# Inferring layer thickness and solubility product from the onset of Ni(OH)₂ precipitation

**Model.** A Ni(II) sulfate bath has bulk pH 4. Premises:

- steady one-dimensional diffusion through a stagnant layer of thickness $d$; no migration
- unit activity coefficients; $c^\circ$ = 1000 mol/m³, $c_H=c^\circ 10^{-\mathrm{pH}}$
- local equilibria $c_Hc_{OH}=K_w$ and $c_Hc_S=K_a c_{HSO_4}$, with uniform free sulfate $c_S$
- all dissolved nickel is free Ni²⁺; precipitation starts when the cathode surface reaches saturation

Cathodic partial current densities $i_H$ (hydrogen) and $i_M$ (nickel) are positive. Subscripts $b$ and $s$ mean bulk and surface.

**Data, made for this exercise.** At first precipitation, with standard uncertainties:

| Reading | Value | Uncertainty |
|---|---|---|
| $i_H$ (mA/cm²) | 0.60 | 0.01 |
| $i_M$ (mA/cm²) | 4.00 | 0.04 |
| surface pH, $p$ | 6.95 | 0.03 |

The bath has $c_{M,b}$ = 100 mol/m³ and $c_S$ = 500 mol/m³.

Assumed model parameters:

| Parameter | Value |
|---|---|
| $D_H$ (m²/s) | 9 × 10⁻⁹ |
| $D_{HSO_4}$ (m²/s) | 1.3 × 10⁻⁹ |
| $D_{OH}$ (m²/s) | 5 × 10⁻⁹ |
| $D_M$ (m²/s) | 6 × 10⁻¹⁰ |
| $K_a$ (mol/m³) | 10 |
| $K_w/(c^\circ)^2$ | 10⁻¹⁴ |

**Task.** Find $d$ and $K_{sp}=c_{M,s}c_{OH,s}^2$, with their uncertainties.

## Forward relation

Each electron of hydrogen evolution removes one unit of net acidity, by consuming a proton or forming OH⁻. The net acidity flux is constant across the layer, so

$$i_H=\frac{F}{d}G,\qquad G=A(c_{H,b}-c_{H,s})+D_{OH}(c_{OH,s}-c_{OH,b}),$$

$$A=D_H+D_{HSO_4}\frac{c_S}{K_a}.$$

The second term of $A$ is proton transport by bisulfate. Nickel takes two electrons per ion:

$$c_{M,s}=c_{M,b}-\frac{i_Md}{2FD_M}.$$

At onset $c_{OH,s}=\sqrt{K_{sp}/c_{M,s}}$ and $c_{H,s}=K_w/c_{OH,s}$. The critical hydrogen current is therefore

$$i_H=\frac{F}{d}\left[A\left(c_{H,b}-K_w\sqrt{\frac{c_{M,s}}{K_{sp}}}\right)+D_{OH}\left(\sqrt{\frac{K_{sp}}{c_{M,s}}}-\frac{K_w}{c_{H,b}}\right)\right].$$

## Inversion

The surface pH fixes $c_{H,s}$ and $c_{OH,s}$, hence $G$. Then

$$d=\frac{FG}{i_H},\qquad c_{M,s}=c_{M,b}-\frac{i_MG}{2D_Mi_H},\qquad K_{sp}=c_{M,s}\left(\frac{K_w}{c_{H,s}}\right)^2.$$

Results for the model:

- $d$ = 119 μm
- $c_{M,s}$ = 58.9 mol/m³
- $K_{sp}/(c^\circ)^3$ = 4.68 × 10⁻¹⁶

## Error propagation

Since $dc_{H,s}/dp=-c_{H,s}\ln 10$ and $dc_{OH,s}/dp=c_{OH,s}\ln 10$, define

$$g=\frac{1}{G}\frac{dG}{dp}=\frac{\ln 10}{G}(Ac_{H,s}+D_{OH}c_{OH,s}),\qquad r=\frac{c_{M,b}-c_{M,s}}{c_{M,s}}.$$

To first order,

$$\frac{\delta d}{d}=-\frac{\delta i_H}{i_H}+g\,\delta p,$$

$$\frac{\delta K_{sp}}{K_{sp}}=r\left(\frac{\delta i_H}{i_H}-\frac{\delta i_M}{i_M}\right)+(2\ln10-rg)\,\delta p.$$

The factor $r$ comes from nickel depletion: $\delta c_{M,s}/c_{M,s}=-r(\delta i_M/i_M+\delta d/d)$.

For independent reading errors and fixed model parameters, the contributions add in quadrature:

| Source | To $d$ (%) | To $K_{sp}$ (%) |
|---|---|---|
| $i_H$ | 1.7 | 1.2 |
| $i_M$ | 0 | 0.70 |
| $p$ | 0.0082 | 14 |
| total | 1.7 | 14 |

The standard uncertainties are 2.0 μm in $d$ and 6.5 × 10⁻¹⁷ in $K_{sp}/(c^\circ)^3$. The hydrogen current dominates the error in $d$; the surface pH dominates that in $K_{sp}$.

The plot below shows how the inferred $d$ and $K_{sp}$, each divided by its value at the measured surface pH, respond to a change in that reading, with $i_H$ = 0.60 mA/cm² and $i_M$ = 4.00 mA/cm² held fixed. Between the vertical lines, one standard uncertainty of 0.03 on either side of the reading, $K_{sp}$ rises steeply while $d$ stays practically constant.

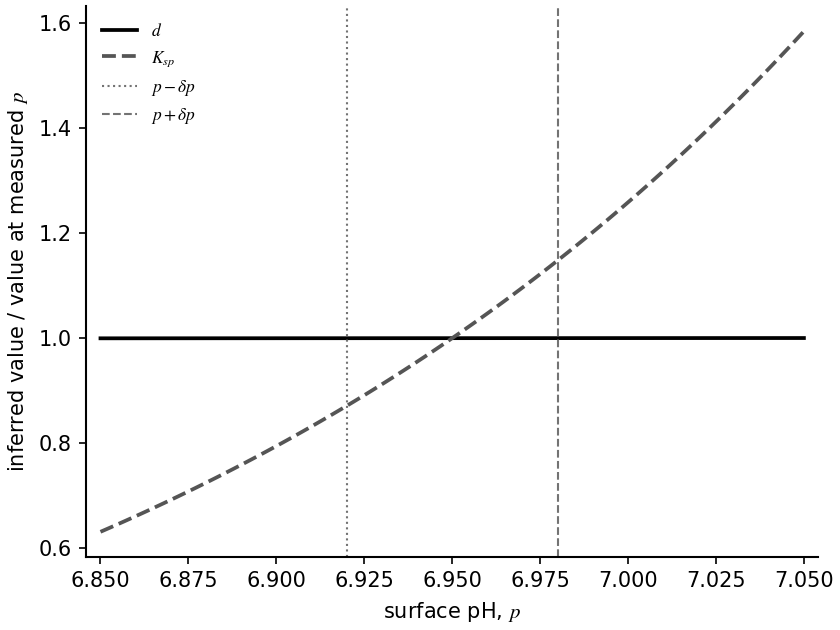

